# Appendix A. The transient-time correlation function formalism

## A.1 Conventions and statement

A phase point $\Gamma$ moves according to $\dot\Gamma=v(\Gamma)$ on a compact phase space without boundary. The vector field $v$ is smooth and has no explicit time dependence. It contains the interatomic forces, a thermostat and an external field that is held constant after being switched on at $t=0$. Its flow $\Phi_t$ exists for positive and negative $t$ and obeys $\Phi_{t+s}=\Phi_t\circ\Phi_s$.

Starting points are drawn from the zero-field equilibrium density $f_0$, which is smooth, positive and normalised. For an observable $B$ we write $B(t)=B(\Phi_t\Gamma)$, and $\langle\cdots\rangle$ denotes the average over starting points with weight $f_0$. The phase-space expansion rate $\Lambda$ and the dissipation function $\Omega$ are defined by

$$\Lambda=\nabla\cdot v,\qquad \Omega=-v\cdot\nabla\ln f_0-\Lambda=-\frac{\nabla\cdot(f_0v)}{f_0}.\tag{A1}$$

The transient-time correlation function (TTCF) relation states that, at any field strength,

$$\langle B(t)\rangle=\langle B(0)\rangle+\int_0^t\langle\Omega(0)B(s)\rangle\,ds.\tag{A2}$$

Each trajectory in the correlation function starts in equilibrium and runs with the field on.

### Ions in an electric field

Model molten NaCl as $N$ classical ions with masses $m_i$ and charges $q_i$ in a neutral periodic cell of volume $V$. The potential energy $U$ is taken to be smooth and periodic in all positions, including at contact. A uniform field $E$ acts along $x$.

Collect the quantities $\sqrt{m_i}\,\mathbf r_i$, $\mathbf p_i/\sqrt{m_i}$ and $q_i\mathbf e_x/\sqrt{m_i}$ into vectors $X$, $u$ and $b$ with $n=3N$ components. The force is $G=-\nabla_XU$, and the current density is $J=b\cdot u/V$. With a Gaussian isokinetic thermostat,

$$\dot X=u,\qquad \dot u=G+Eb-\alpha u,\qquad \alpha=\frac{(G+Eb)\cdot u}{|u|^2}.\tag{A3}$$

This choice of $\alpha$ fixes $|u|^2$, which is twice the kinetic energy. The total momentum is left unconstrained, so the phase space is a torus times a sphere.

Because (A3) conserves $|u|^2$ on every sphere, the divergence on the sphere equals the Cartesian divergence. For a function $\alpha$ homogeneous of degree $k$ in $u$, Euler's theorem gives $\nabla_u\cdot(\alpha u)=(n+k)\alpha$. Here $k=-1$, so $\Lambda=-(n-1)\alpha$. Take

$$f_0\propto e^{-\beta U},\qquad \beta=\frac{1}{k_BT}=\frac{n-1}{|u|^2}.$$

Then $-v\cdot\nabla\ln f_0=-\beta G\cdot u$ and $-\Lambda=\beta(G+Eb)\cdot u$. The force terms cancel in (A1), leaving

$$\Omega=\beta VEJ.\tag{A4}$$

At $E=0$ this gives $\nabla\cdot(f_0v)=0$, which confirms that $f_0$ is stationary without the field.

### Shear

For shear rate $g$ and central pair forces, take the SLLOD equations

$$\dot{\mathbf r}_i=\frac{\mathbf p_i}{m_i}+gy_i\mathbf e_x,\qquad \dot{\mathbf p}_i=\mathbf F_i-gp_{iy}\mathbf e_x-\alpha\mathbf p_i.$$

The offset of the sliding periodic images is counted as a further periodic phase variable, so that the flow has no explicit time dependence. Split the pressure component $P_{xy}$ into $P^K=V^{-1}\sum_ip_{ix}p_{iy}/m_i$ and $P^U=V^{-1}\sum_{i<j}(y_i-y_j)F_{ij,x}$, where $\mathbf F_{ij}$ is the force on $i$ from $j$, images included.

Now $\dot U=-G\cdot u-gVP^U$ and $\alpha=(G\cdot u-gVP^K)/|u|^2$. The two parts of $\alpha$ have degrees $-1$ and $0$, so

$$\Omega=-\beta gV\left(P^U+\frac{n}{n-1}P^K\right).\tag{A5}$$

As $n\to\infty$ the kinetic prefactor tends to one, giving the form $\Omega=-\beta gVP_{xy}$.

## A.2 First derivation: evolution of the observable

This route keeps the density fixed at $f_0$ and lets the observable carry the time dependence. Define $B_t(\Gamma)=B(\Phi_t\Gamma)$, with $B$ continuously differentiable.

Running for a time $t+h$ is the same as moving the starting point for a time $h$ and then running for $t$:

$$B_{t+h}(\Gamma)=B_t(\Phi_h\Gamma).$$

Differentiation with respect to $h$ at $h=0$ gives

$$\partial_tB_t(\Gamma)=v(\Gamma)\cdot\nabla B_t(\Gamma).\tag{A6}$$

Both the velocity and the gradient in (A6) refer to the starting point, which is also the argument of $f_0$. The integrand of $\langle B(t)\rangle=\int f_0B_t\,d\Gamma$ is continuously differentiable on a compact space, so we may differentiate under the integral and use the product rule:

$$\frac{d}{dt}\langle B(t)\rangle=\int f_0\,v\cdot\nabla B_t\,d\Gamma=\int\nabla\cdot(f_0vB_t)\,d\Gamma-\int B_t\,\nabla\cdot(f_0v)\,d\Gamma.$$

The first integral on the right vanishes by the divergence theorem, since there is no boundary. In the second, (A1) gives $\nabla\cdot(f_0v)=-f_0\Omega$. Hence

$$\frac{d}{dt}\langle B(t)\rangle=\int f_0(\Gamma)\,\Omega(\Gamma)\,B(\Phi_t\Gamma)\,d\Gamma=\langle\Omega(0)B(t)\rangle.\tag{A7}$$

Integration from $0$ to $t$ yields (A2). The choice $B=1$ in (A7) shows that $\langle\Omega(0)\rangle=0$.

## A.3 Second derivation: transport of probability

This route keeps the observable fixed and constructs the density $f(\Gamma,t)$ from the change of volume along trajectories.

In local coordinates in which $d\Gamma$ is the Cartesian volume element, the tangent matrix $Y=\partial\Phi_t\Gamma/\partial\Gamma$ obeys $\dot Y=(\partial v/\partial\Gamma)Y$. Jacobi's formula gives $d\ln\det Y/dt=\Lambda(\Phi_t\Gamma)$. A volume element is therefore multiplied by

$$D_t(\Gamma)=\exp\int_0^t\Lambda(\Phi_s\Gamma)\,ds.$$

The probability in the moving element is conserved:

$$f(\Phi_t\Gamma,t)\,D_t(\Gamma)=f_0(\Gamma).\tag{A8}$$

By (A1), $\ln f_0$ changes along a trajectory at the rate $-\Omega-\Lambda$. Integrating this rate and exponentiating gives

$$f_0(\Phi_t\Gamma)\,D_t(\Gamma)=f_0(\Gamma)\exp\left[-\int_0^t\Omega(\Phi_s\Gamma)\,ds\right].\tag{A9}$$

Divide (A8) by (A9) and name the end point $\Gamma'=\Phi_t\Gamma$. Since $\Phi_s\Gamma=\Phi_{s-t}\Gamma'$, replacing $t-s$ by $s$ gives the Kawasaki form of the density,

$$f(\Gamma',t)=f_0(\Gamma')\,e^{W_t(\Gamma')},\qquad W_t(\Gamma')=\int_0^t\Omega(\Phi_{-s}\Gamma')\,ds.\tag{A10}$$

At fixed $\Gamma'$ the integrand of $W_t$ does not depend on $t$. The fundamental theorem of calculus then gives $e^{W_t}=1+\int_0^t\Omega(\Phi_{-s}\Gamma')e^{W_s}\,ds$, or

$$f(\Gamma',t)=f_0(\Gamma')+\int_0^t\Omega(\Phi_{-s}\Gamma')\,f(\Gamma',s)\,ds.$$

Multiply by a bounded measurable $B(\Gamma')$, integrate over $\Gamma'$ and exchange the integrals by Fubini's theorem:

$$\langle B(t)\rangle=\langle B(0)\rangle+\int_0^tds\int B(\Gamma')\,\Omega(\Phi_{-s}\Gamma')\,f(\Gamma',s)\,d\Gamma'.$$

For each $s$ substitute $\Gamma'=\Phi_s\Gamma$. By (A8), $f(\Gamma',s)\,d\Gamma'=f_0(\Gamma)\,d\Gamma$. The inner integral becomes $\langle\Omega(0)B(s)\rangle$, and (A2) follows.

## A.4 What each route assumes

**Shared premises.** Both routes need a deterministic, differentiable flow without explicit time dependence. That premise enters the first route in (A6) and the second in (A10). Both need the starting points to follow the same $f_0$ that defines $\Omega$. Neither uses a weak field, ergodicity, time reversibility or the existence of a steady state. The stationarity of $f_0$ at zero field enters afterwards, in making $\Omega$ proportional to the field in (A4) and (A5).

**First route.** It needs a differentiable observable and a vanishing integral of $\nabla\cdot(f_0vB_t)$. On a non-compact phase space, the vanishing of that flux at infinity and differentiation under the integral become separate premises. It uses neither backward trajectories nor the Jacobian. If $f_0\Omega$ is read as $-\nabla\cdot(f_0v)$, it also permits $f_0$ to have zeros.

**Second route.** It needs an invertible flow and $f_0>0$, because it follows trajectories backwards and takes $\ln f_0$. It involves no derivative of $B$ and no surface integral. It therefore covers discontinuous observables, such as the indicator function whose average is the probability that $J>0$.

The second route also supplies the density itself. Integrating (A9) over $\Gamma$ gives $\langle\exp[-\int_0^t\Omega(s)\,ds]\rangle=1$, and Jensen's inequality then gives $\int_0^t\langle\Omega(s)\rangle\,ds\ge0$.

## A.5 Conductivity and the Green–Kubo limit

Put $B=J$ in (A2). The current is odd in $u$, so $\langle J(0)\rangle=0$, and (A4) gives

$$\sigma(E,t)\equiv\frac{\langle J(t)\rangle}{E}=\beta V\int_0^t\langle J(0)J(s)\rangle_E\,ds.\tag{A11}$$

The subscript marks the field in the equations of motion, which carries the whole field dependence of $\sigma$. If the integral converges as $t\to\infty$, its limit is the steady-state conductivity at that field.

On a compact space and a finite time interval, the flow depends uniformly continuously on $E$. At fixed $t$, therefore,

$$\lim_{E\to0}\sigma(E,t)=\beta V\int_0^t\langle J(0)J(s)\rangle_0\,ds\equiv\sigma_{\rm GK}(t),\tag{A12}$$

which is the Green–Kubo integral. The limits $E\to0$ and $t\to\infty$ may be exchanged if (A11) converges uniformly in $E$ near zero.

## A.6 Sampling noise and phase-space mappings

Estimate the integral in (A2) from $M$ independent starting points, labelled $a$. Write $B_a(s)=\langle B(s)\rangle+\delta B_a(s)$, and let $\bar\Omega$ be the sample mean of the initial values $\Omega_a$. The estimate is

$$\bar\Omega\int_0^t\langle B(s)\rangle\,ds+\frac1M\sum_a\Omega_a\int_0^t\delta B_a(s)\,ds.\tag{A13}$$

The first term has zero mean and standard deviation $\sqrt{\langle\Omega^2\rangle/M}\,\left|\int_0^t\langle B(s)\rangle\,ds\right|$. If $\langle B(s)\rangle$ tends to a nonzero constant, this noise grows linearly with $t$.

Let $R$ be a mapping that preserves $f_0\,d\Gamma$ and reverses the sign of $\Omega$. For the ions, $u\to-u$ is such a mapping. For shear, so is the reflection of all $x$ coordinates, all $x$ momenta and the image offset. Start trajectories from both $\Gamma$ and $R\Gamma$. Each pair contributes

$$\tfrac12\,\Omega(\Gamma)\int_0^t\left[B(\Phi_s\Gamma)-B(\Phi_sR\Gamma)\right]ds.\tag{A14}$$

The estimate remains unbiased because $R\Gamma$ has the same distribution as $\Gamma$. Now $\bar\Omega=0$ in every sample, so the first term of (A13) is removed.

The second term survives. Suppose the difference in (A14) is a stationary process of zero mean, independent of $\Omega(\Gamma)$, with an absolutely integrable autocorrelation $C(s)$ of positive integral. Its time integral has variance $2\int_0^t(t-s)C(s)\,ds$, so the remaining noise grows as $\sqrt t$ at long times.

## A.7 A solvable model

Assume $U=0$, so that the ions are coupled through the thermostat alone. Let $c=VJ/(|b|\,|u|)$ be the cosine of the angle between $u$ and $b$, and define $\omega=E|b|/|u|$ and $\theta=\omega t$. Equations (A3) and (A4) become $\dot c=\omega(1-c^2)$ and $\Omega=(n-1)\omega c$, with solution

$$c(t)=\frac{c_0+\tanh\theta}{1+c_0\tanh\theta}.$$

A uniform distribution on the sphere gives $c_0$ a density proportional to $(1-c_0^2)^{(n-3)/2}$, with $\langle c_0^2\rangle=1/n$. Since $\omega\int_0^tc(s)\,ds=\ln(\cosh\theta+c_0\sinh\theta)$, relation (A2) for $B=c$ reads

$$\left\langle\frac{c_0+\tanh\theta}{1+c_0\tanh\theta}\right\rangle=(n-1)\left\langle c_0\ln(\cosh\theta+c_0\sinh\theta)\right\rangle.\tag{A15}$$

Equation (A12) gives $\sigma_{\rm GK}(t)=(n-1)|b|^2t/(nV)$. The ratio $\sigma/\sigma_{\rm GK}$ is either side of (A15) multiplied by $n/[(n-1)\theta]$.

At large $\theta$, the quantity averaged on the right of (A15), prefactor included, contains the term $(n-1)c_0\theta$, which is the growing noise of (A13). Pairing $c_0$ with $-c_0$ replaces that quantity by $(n-1)c_0\,\mathrm{artanh}(c_0\tanh\theta)$, which stays bounded as $\theta\to\infty$ for each $|c_0|<1$.

Take an assumed cell of 64 ions in 2 nm³, half of each species, with assumed charges $\pm e$ and the masses 22.99 amu (Na) and 35.45 amu (Cl). At 1200 K and a time of 1 ps, $\sigma_{\rm GK}$ is 1.76 × 10⁴ S/m. This value and those below belong to the non-interacting model, not to the real melt.

The table gives both sides of (A15) by quadrature, expressed as $\sigma/\sigma_{\rm GK}$. It also gives the relative standard error multiplied by the square root of the number of trajectories, for the direct average ($\epsilon_d$), the unpaired TTCF ($\epsilon_u$) and the paired TTCF ($\epsilon_p$). A pair counts as two trajectories.

| $E$ (V/nm) | $\theta$ | Direct | TTCF | $\epsilon_d$ | $\epsilon_u$ | $\epsilon_p$ |
|---|---|---|---|---|---|---|
| 0.001 | 0.00335 | 1.0000 | 1.0000 | 21.7 | 1.40 | 1.98 |
| 0.1 | 0.335 | 0.9648 | 0.9648 | 0.202 | 2.72 | 1.99 |
| 0.3 | 1.00 | 0.7624 | 0.7624 | 0.0400 | 7.95 | 1.99 |
| 1 | 3.35 | 0.2995 | 0.2995 | 3.64 × 10⁻⁴ | 36.6 | 1.99 |

The two sides agree at every field, including the strongest, where the conductivity is less than half its Green–Kubo value. At the weakest field both TTCF estimates are less noisy than the direct average. At the strongest field pairing lowers the TTCF noise by more than a factor of ten, and the direct average is the least noisy of the three.

The noise of the direct average falls steadily with the field and drops below that of the paired TTCF near 0.011 V/nm, while the unpaired noise rises and the paired noise stays level. The points in the figure are the tabulated errors for $n$ = 192 at 1200 K and $t$ = 1 ps. The curves are their large-$n$ approximations, $\epsilon_d\approx2/(\sqrt n\,\sinh2\theta)$, $\epsilon_u\approx[2+n(\ln\cosh\theta)^2/\tanh^2\theta]^{1/2}$ and $\epsilon_p\approx2$, obtained by expanding in $c_0$.

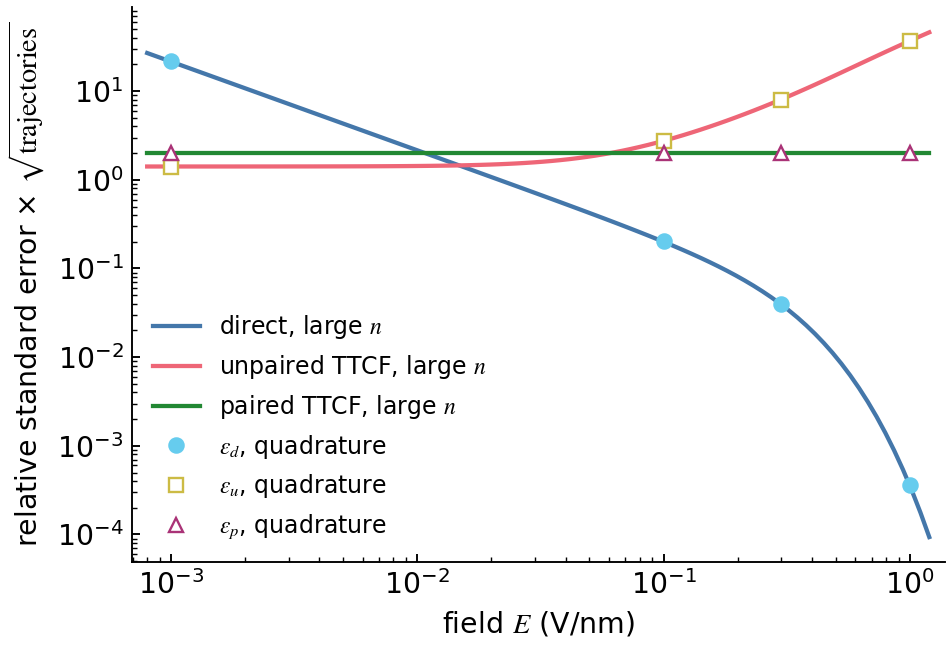

